# When does a butyl radical escape from its tin partner?

**Question.** Light breaks a tin–carbon bond in a butyltin-oxo cage at room temperature, leaving a butyl radical and a tin-centred radical a distance $r_0$ apart. I treat them as a neutral pair that diffuses with relative coefficient $D$ and can recombine at contact radius $a$ with intrinsic rate constant $k_a$. How does the escape probability scale with each parameter, and where does one regime give way to the next?

---

**Answer.** Two dimensionless numbers decide it:

$$\phi = 1-\frac{1}{\rho}\,\frac{\kappa}{1+\kappa},\qquad \kappa=\frac{k_a}{4\pi D a},\qquad \rho=\frac{r_0}{a}\ge 1 .$$

**Premises.** The pair moves in unbounded three-dimensional space, with no force between the partners, isotropic reactivity and no other reaction. Here $k_a$ is a volume per time for one pair; a molar constant must first be divided by Avogadro's number. "Escape" means never recombining, however long one waits.

## Why two numbers, and why this function

The inputs $r_0$, $a$, $D$ and $k_a$ contain two independent dimensions, length and time. Four quantities minus two dimensions leaves two groups, $\rho$ and $\kappa$.

For the function itself, let $P(r)$ be the probability density of the separation, integrated over all time, and let $W=1-\phi$ be the recombination probability. Integrating the diffusion equation over time turns the starting condition into a unit source at $r_0$. A total $W$ flows inwards and $\phi$ flows outwards:

$$4\pi r^2 D P' = W\ \ (a<r<r_0),\qquad -4\pi r^2 D P'=\phi\ \ (r>r_0).$$

At contact $k_aP(a)=W$, and $P\to0$ far away. Equating the two expressions for $P(r_0)$ gives

$$\frac{W}{k_a}+\frac{W}{4\pi D}\left(\frac1a-\frac1{r_0}\right)=\frac{1-W}{4\pi D r_0}.$$

Solving for $W$ yields the formula above.

## Reaction against diffusion: $k_a$ and $D$

**Weak reaction or fast diffusion, $\kappa\ll1$:**

$$\phi = 1-\frac{\kappa}{\rho}+\frac{\kappa^2}{\rho}-\dots = 1-\frac{k_a}{4\pi D r_0}+\dots$$

The leading loss is proportional to $k_a/D$ and does not contain $a$.

**Strong reaction or slow diffusion, $\kappa\gg1$:**

$$\phi = 1-\frac1\rho+\frac{1}{\rho\kappa}-\dots = 1-\frac{a}{r_0}+\frac{4\pi D a^2}{k_a r_0}-\dots$$

Slowing the diffusion further does not drive escape to zero if $r_0>a$: $\phi$ tends to $1-a/r_0$.

The leading losses, $\kappa/\rho$ and $1/\rho$, cross at $\kappa=1$, or $D^*=k_a/(4\pi a)$. The sensitivity

$$\frac{\partial\phi}{\partial\ln D}=\frac{\kappa}{\rho(1+\kappa)^2}$$

also peaks there, at $1/(4\rho)$.

## Starting distance: $r_0$

Write $g=r_0-a$ for the initial gap and $\ell=a/(1+\kappa)$. Then

$$\phi=\frac{g+\ell}{g+a}.$$

- **Near contact:** $\phi=\dfrac{1}{1+\kappa}+\dfrac{\kappa}{1+\kappa}\dfrac{g}{a}+O(g^2)$.
- **Far away:** $\phi=1-(a-\ell)/r_0$, so the loss falls as $1/r_0$.

For $\kappa\gg1$ there are two crossovers. Escape is about $\ell/a$ for $g\ll\ell$, grows as $g/a$ for $\ell\ll g\ll a$, and approaches 1 for $g\gg a$.

Even odds occur at $r_{1/2}=2(a-\ell)$. This lies at or outside contact if $\kappa\ge1$; for $\kappa<1$, escape is more likely than not from every allowed start.

## Contact radius: say what you hold fixed

At fixed $k_a$, a small radius gives

$$W=\frac{a}{r_0}\left(1-\frac{4\pi D a}{k_a}+\dots\right),$$

while $a\gg a^*=k_a/(4\pi D)$ gives $W\approx k_a/(4\pi D r_0)$, with relative correction $-a^*/a$.

If the reactivity per area, $k_s=k_a/(4\pi a^2)$, is fixed instead, then $\kappa=k_sa/D$ and the order reverses. Small $a$ is now the weak-reaction limit:

$$W=\frac{k_s a^2}{D r_0}\left(1-\frac{k_s a}{D}+\dots\right).$$

Large $a$ gives $W\approx a/r_0$, with relative correction $-D/(k_sa)$. The crossover is $a=D/k_s$.

## Numbers for the butyl–tin pair

For a model pair at room temperature, take these assumed values: $a$ = 0.5 nm, $r_0$ = 0.7 nm, $D$ = 10⁻⁶ cm²/s and $k_a$ = 2 × 10⁻¹² cm³/s. They give

- $\kappa$ = 3.18 and $\rho$ = 1.40;
- **escape probability $\phi$ = 0.456**;
- $\ell$ = 0.120 nm, smaller than the gap of 0.200 nm;
- $r_{1/2}$ = 0.761 nm, just beyond which escape becomes the likelier outcome;
- $D^*$ = 3.18 × 10⁻⁶ cm²/s.

Varying $D$ alone shows the crossover. The last column keeps one correction: the strong-reaction form for $\kappa>1$, the weak-reaction form for $\kappa<1$.

| $D$ (cm²/s) | $\kappa$ | $\phi$ | Limiting form |
|---|---|---|---|
| 1.00 × 10⁻⁸ | 318 | 0.288 | 0.288 |
| 1.00 × 10⁻⁷ | 31.8 | 0.307 | 0.308 |
| 10⁻⁶ | 3.18 | 0.456 | 0.510 |
| 1.00 × 10⁻⁵ | 0.318 | 0.828 | 0.773 |
| 1.00 × 10⁻⁴ | 0.0318 | 0.978 | 0.977 |

If $r_0$ and $a$ stay fixed, warming raises escape when it raises $D$ by a larger factor than $k_a$.

Escape climbs from a floor of $1-a/r_0$ towards 1 as diffusion speeds up; a larger starting distance lifts the floor, but the rise stays steepest at the same $D^*$ on the logarithmic scale. The curves give $\phi$ against $D$ for four starting distances, with $a$ = 0.5 nm and $k_a$ = 2 × 10⁻¹² cm³/s held fixed.

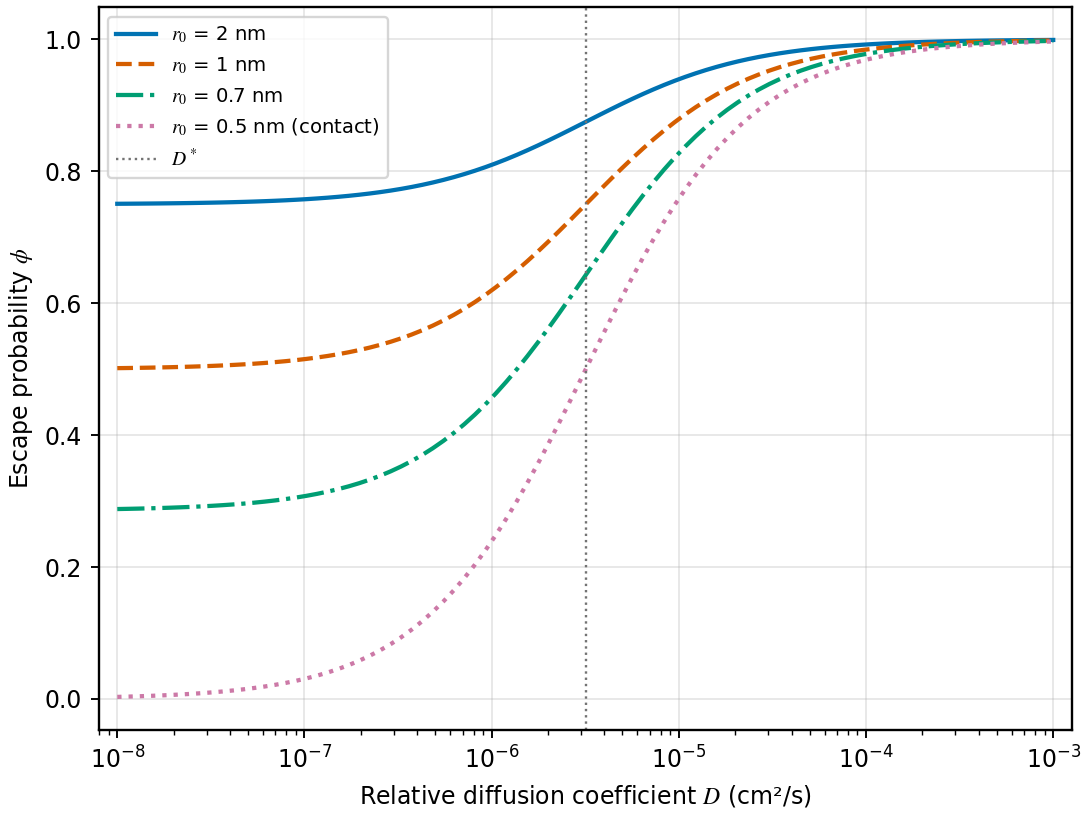

